## Partial coordination number from one peak of a weighted total distribution function

**The result under comment.** Let $R(r)$ be the total radial distribution function of an isotropic material, weighted by scattering factors and normalised by $\langle f\rangle^2$. If a peak of area $A$ comes from the pair $i$–$j$ alone, with $i\neq j$, the mean number of $j$ atoms around an $i$ atom is

$$N_{ij}=\frac{A\,\langle f\rangle^2}{2\,c_i f_i f_j},\qquad \langle f\rangle=\sum_k c_k f_k .$$

Here $c_k$ are atomic fractions with $\sum_k c_k=1$. The $f_k$ are real and independent of the scattering vector, and $\langle f\rangle\neq0$. For neutrons $f_k$ is the coherent scattering length of species $k$. The comments below follow the derivation in order.

---

**1. At “the number of $j$ around $i$”: what is counted?**

Take $N$ atoms in a volume $V$, with $N_i=c_iN$ atoms of species $i$ and number density $\rho_0=N/V$. Let $N$ and $V$ grow at fixed $\rho_0$, so that surface atoms drop out of the averages. The partial pair distribution function $g_{ij}(r)$ is defined by a count: the mean number of $j$ atoms at distances between $r$ and $r+dr$ from an $i$ atom is

$$dn_{ij}=4\pi r^2\rho_0\,c_j\,g_{ij}(r)\,dr .$$

The coordination number belongs to a chosen interval of distance:

$$N_{ij}=4\pi\rho_0c_j\int_{r_1}^{r_2}r^2g_{ij}(r)\,dr. \tag{1}$$

The first index names the central atom and the second the neighbour. The density of neighbours, $\rho_0c_j$, therefore carries the fraction of the *second* species.

**2. At “$i$–$j$”: why the order matters for $N_{ij}$ but not for $g_{ij}$.**

Count the pairs made of one $i$ atom and one $j$ atom at a distance in $dr$. Starting from the $i$ atoms gives $N_i\,dn_{ij}$. Starting from the $j$ atoms gives $N_j\,dn_{ji}$. Both count the same pairs, hence

$$c_ic_jg_{ij}=c_jc_ig_{ji}\quad\Rightarrow\quad g_{ij}=g_{ji},\qquad c_iN_{ij}=c_jN_{ji}. \tag{2}$$

The distribution functions are symmetric. The coordination numbers are in the inverse ratio of the atomic fractions.

**3. At “weighted”: where the products $f_if_j$ come from.**

The premise is single scattering in the static approximation: the intensity is the squared modulus of a sum of waves, one from each atom. Expanding the square gives terms with $k=l$ and terms with $k\neq l$. The terms with $k=l$ contain no interatomic distance and are subtracted. What remains, per atom, is

$$I_d(\mathbf Q)=\frac1N\sum_{k\neq l}f_kf_l\left\langle e^{\mathrm i\mathbf Q\cdot(\mathbf r_k-\mathbf r_l)}\right\rangle .$$

For neutrons, let isotopes and nuclear spins be distributed independently of one another and of the positions. The average over a product of two different nuclei then factorises into the product of their mean lengths. These means are the coherent scattering lengths.

In an isotropic material the direction of $\mathbf r_k-\mathbf r_l$ is averaged over the sphere. With $u$ the cosine of its angle to $\mathbf Q$,

$$\frac12\int_{-1}^{1}e^{\mathrm iQru}\,du=\frac{\sin Qr}{Qr}.$$

Now group the atoms by species. A fraction $c_i$ of the atoms are centres of species $i$, and each sees $dn_{ij}$ neighbours of species $j$:

$$I_d(Q)=\sum_{i,j}c_ic_jf_if_j\;4\pi\rho_0\int_0^\infty r^2g_{ij}(r)\frac{\sin Qr}{Qr}\,dr. \tag{3}$$

The sum runs over *ordered* pairs of species. Thus Zn–O and O–Zn are two terms.

**4. At the integral in (3): how it is made convergent.**

At large $r$ each $g_{ij}$ tends to 1, so the integral in (3) is understood as a distribution. Split $g_{ij}=1+(g_{ij}-1)$. The constant 1 describes a uniform density, whose Fourier transform is proportional to $\delta(\mathbf Q)$ and vanishes for $Q>0$. For $Q>0$ one may therefore replace $g_{ij}$ by $g_{ij}-1$. The premise for the next step is that $r(g_{ij}-1)$ is absolutely integrable and continuous, with a piecewise continuous derivative.

**5. At “normalised”: why the divisor is $\langle f\rangle^2$.**

The sum of all weights factorises:

$$\sum_{i,j}c_ic_jf_if_j=\Big(\sum_ic_if_i\Big)^2=\langle f\rangle^2 .$$

Define

$$w_{ij}=\frac{c_ic_jf_if_j}{\langle f\rangle^2},\qquad G(r)=\sum_{i,j}w_{ij}\,g_{ij}(r).$$

The $w_{ij}$ add up to 1, so $G\to1$ at large $r$. The normalised total radial distribution function is

$$R(r)=4\pi r^2\rho_0\,G(r), \tag{4}$$

and it approaches $4\pi r^2\rho_0$, the count for a uniform density. It has the dimension of an inverse length, so its peak areas are pure numbers.

If a data set carries another constant divisor $K$ in place of $\langle f\rangle^2$, its peak area is $A_K=A\langle f\rangle^2/K$. The product $A_KK$ then replaces $A\langle f\rangle^2$ in the result. With $K=\langle f^2\rangle=\sum_kc_kf_k^2$, for instance, the numerator is $A_K\langle f^2\rangle$.

**6. At “taken as constant”: the step that needs it.**

Divide (3) by $\langle f\rangle^2$ and write $H(Q)=I_d(Q)/\langle f\rangle^2$. For $Q>0$,

$$Q\,H(Q)=\int_0^\infty D(r)\sin(Qr)\,dr,\qquad D(r)=4\pi\rho_0\,r\,[G(r)-1].$$

This is a sine transform, and its inverse is

$$D(r)=\frac2\pi\int_0^\infty Q\,H(Q)\sin(Qr)\,dQ,\qquad R(r)=4\pi\rho_0r^2+r\,D(r). \tag{5}$$

The $w_{ij}$ were placed inside $G(r)$, a function of $r$. That is allowed because they do not depend on $Q$. If they did, each partial term in (5) would carry a factor $w_{ij}(Q)$ under the $Q$ integral. A product in $Q$ becomes a convolution in $r$, and (4) with fixed weights would no longer follow.

**7. At “isolated”: what has to vanish.**

The peak lies in an interval $[r_1,r_2]$ in which every partial function other than $g_{ij}$ and $g_{ji}$ is zero. It is not enough that the others are smooth there: a smooth partial function still adds area. Under this premise two terms of the double sum survive:

$$A=\int_{r_1}^{r_2}R\,dr=4\pi\rho_0\int_{r_1}^{r_2}r^2\,(w_{ij}g_{ij}+w_{ji}g_{ji})\,dr .$$

**8. At the factor 2: the last step.**

Since $w_{ij}=w_{ji}$ and $g_{ij}=g_{ji}$, the two terms are equal. Equation (1) gives $4\pi\rho_0\int r^2g_{ij}\,dr=N_{ij}/c_j$. Therefore

$$A=2w_{ij}\frac{N_{ij}}{c_j}=\frac{2\,c_if_if_j}{\langle f\rangle^2}\,N_{ij}, \tag{6}$$

and solving for $N_{ij}$ gives the result. The fraction $c_j$ has cancelled: it stood once in the weight and once in the density of neighbours. The fraction of the central species remains.

Three consequences follow from (6).

- For like atoms the double sum holds a single term, so $A=c_if_i^2N_{ii}/\langle f\rangle^2$, without the factor 2.
- Exchanging the labels gives $N_{ji}=A\langle f\rangle^2/(2c_jf_if_j)$, in agreement with (2).
- If $f_i$ and $f_j$ have opposite signs, $A$ is negative and $N_{ij}$ is still positive.

**9. At the factor 2 again: a count by hand.**

Consider a material built of linear triplets $j$–$i$–$j$, and let the bonds inside the triplets be the only pairs with distances in $[r_1,r_2]$. Then $c_i=1/3$, $c_j=2/3$, $N_{ij}=2$ and $N_{ji}=1$. Each triplet has two bonds, and each bond appears twice in the sum over $k\neq l$. The weighted number of pairs per atom is

$$\frac{4f_if_j}{3}.$$

Dividing by $\langle f\rangle^2=(f_i+2f_j)^2/9$ gives

$$A=\frac{12f_if_j}{(f_i+2f_j)^2}.$$

Equation (6) with $c_i=1/3$ and $N_{ij}=2$ gives the same area. Even with $f_i=f_j$ the area is $4/3$, which is neither $N_{ij}$ nor $N_{ji}$. A peak area is thus not in general a coordination number.

$f_i/f_j$ is varied in the plot of the triplet's peak area $A$, while the structure stays fixed at $c_i=1/3$, $N_{ij}=2$ and $N_{ji}=1$. The area changes although no neighbour is gained or lost: it is negative for opposite signs of $f_i$ and $f_j$, crosses $N_{ji}$ as the ratio grows, and stays below $N_{ij}$ over the whole range shown.

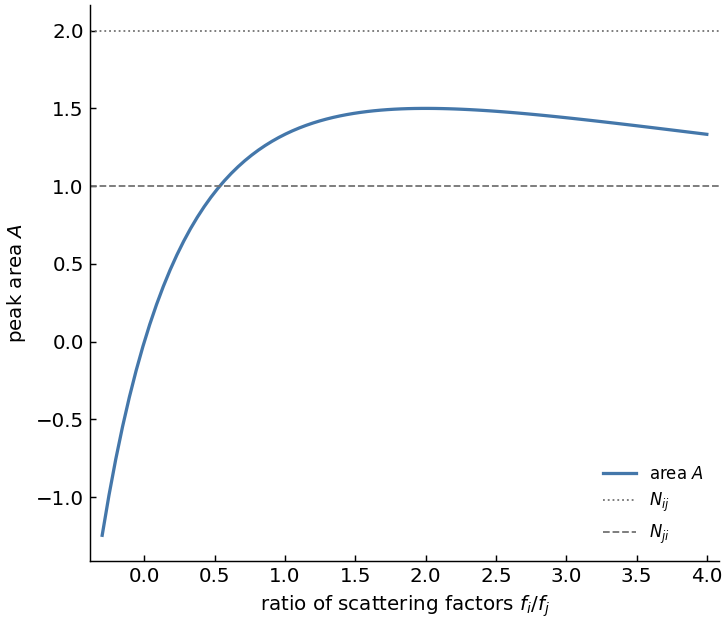

**10. At “area”: which curve is integrated?**

The area belongs to $R(r)$. Two related curves need a conversion.

For $T(r)=R(r)/r$, the required quantity is $A=\int rT\,dr$. If the peak in $T$ has area $A_T\neq0$ and mean position $\bar r=\int rT\,dr/\int T\,dr$, then $A=\bar r A_T$.

For $D(r)$, equation (5) gives

$$A=\int_{r_1}^{r_2}r\,D(r)\,dr+\frac{4\pi\rho_0}{3}\,(r_2^3-r_1^3).$$

The density is absent from (6), yet it enters here through the baseline. If $D$ is correct and a wrong density $\rho'$ is used, the area changes by $4\pi(\rho'-\rho_0)(r_2^3-r_1^3)/3$. The data contain a test of $\rho_0$: below the shortest interatomic distance all $g_{ij}$ vanish, so there $D(r)=-4\pi\rho_0r$.

**11. At “area” once more: does broadening change it?**

Suppose $QH(Q)$ is multiplied by $e^{-s^2Q^2/2}$ before the inversion, with $s>0$. Consider a sharp shell of area $a$ at distance $r_0$. It contributes $(a/r_0)\,\delta(r-r_0)$ to $T$, with sine transform $(a/r_0)\sin Qr_0$. After damping and inversion it becomes

$$T_s(r)=\frac{a}{r_0\,s\sqrt{2\pi}}\left[e^{-(r-r_0)^2/2s^2}-e^{-(r+r_0)^2/2s^2}\right].$$

To find its area in $R$, multiply by $r$ and integrate from 0 to $\infty$. Substituting $r\to-r$ in the second term turns the two half-line integrals into one integral over the whole line:

$$\int_0^\infty rT_s\,dr=\frac{a}{r_0}\int_{-\infty}^{\infty}\frac{r\,e^{-(r-r_0)^2/2s^2}}{s\sqrt{2\pi}}\,dr=\frac a{r_0}\,r_0=a .$$

The area is unchanged. A peak of any shape is a superposition of shells, so its total area is unchanged too. The same integral, with $r$ and $r_0$ exchanged, shows that the baseline $4\pi\rho_0r$ of $T$ is reproduced by this broadening. The damped $D$ plus the baseline is therefore the broadened $T$. The premise is that the whole broadened component is integrated, including its tails.

**12. At “isolated”, for an oxide with two metals.**

Let an interval contain Zn–O and Sn–O pairs and no others. The double sum then keeps four terms, and the steps that led to (6) give

$$A_{\text{sum}}=\frac{2f_{\rm O}}{\langle f\rangle^2}\left(c_{\rm Zn}f_{\rm Zn}N_{\rm ZnO}+c_{\rm Sn}f_{\rm Sn}N_{\rm SnO}\right). \tag{7}$$

This is one equation for two unknowns. If the feature has been separated into a Zn–O and a Sn–O component, each component obeys (6) with its own area, because $R$ is linear in the partial functions. If instead the whole area is assigned to Zn–O, the formula returns

$$N_{\rm app}=N_{\rm ZnO}+\frac{c_{\rm Sn}f_{\rm Sn}}{c_{\rm Zn}f_{\rm Zn}}\,N_{\rm SnO}. \tag{8}$$

**13. At the scattering factors: their common scale cancels.**

Replace every $f_k$ by $\lambda f_k$ with $\lambda\neq0$. Numerator and denominator of the result both gain $\lambda^2$. Ratios of scattering lengths are therefore sufficient, and one may set $f_{\rm O}=1$.

---

**Numerical illustration: the neutron Zn–O peak in a model amorphous zinc tin oxide.**

The model has Zn, Sn and O atoms in the ratio 2 : 1 : 4. The ratios of coherent scattering lengths are assumed parameters: $f_{\rm Zn}/f_{\rm O}=$ 0.98 and $f_{\rm Sn}/f_{\rm O}=$ 1.07. The first metal–oxygen feature of $R(r)$ is taken as already separated into its two components, and the Zn–O component has the given area $A=$ 2.2 ± 0.1.

The atomic fractions are $c_{\rm Zn}=$ 0.286, $c_{\rm Sn}=$ 0.143 and $c_{\rm O}=$ 0.571. With $f_{\rm O}=1$ the mean is

$$\langle f\rangle=c_{\rm Zn}f_{\rm Zn}+c_{\rm Sn}f_{\rm Sn}+c_{\rm O},$$

which equals 1.004. The number of oxygen atoms around a zinc atom is then

$$N_{\rm ZnO}=\frac{A\langle f\rangle^2}{2c_{\rm Zn}f_{\rm Zn}},$$

which equals 3.96. The result is linear in $A$, so at fixed composition and fixed length ratios the stated area uncertainty gives ± 0.18. This interval contains 4. Since $N_{\rm ZnO}$ is a mean over zinc atoms, it does not show that each zinc atom has four oxygen neighbours: equal numbers of zinc atoms with three and with five also have the mean 4.

Seen from oxygen, equation (2) gives $N_{\rm OZn}=c_{\rm Zn}N_{\rm ZnO}/c_{\rm O}=$ 1.98. By (8), each unit of $N_{\rm SnO}$ wrongly left in the Zn–O area would raise the apparent $N_{\rm ZnO}$ by 0.546. These numbers belong to the model with its assumed length ratios and given area.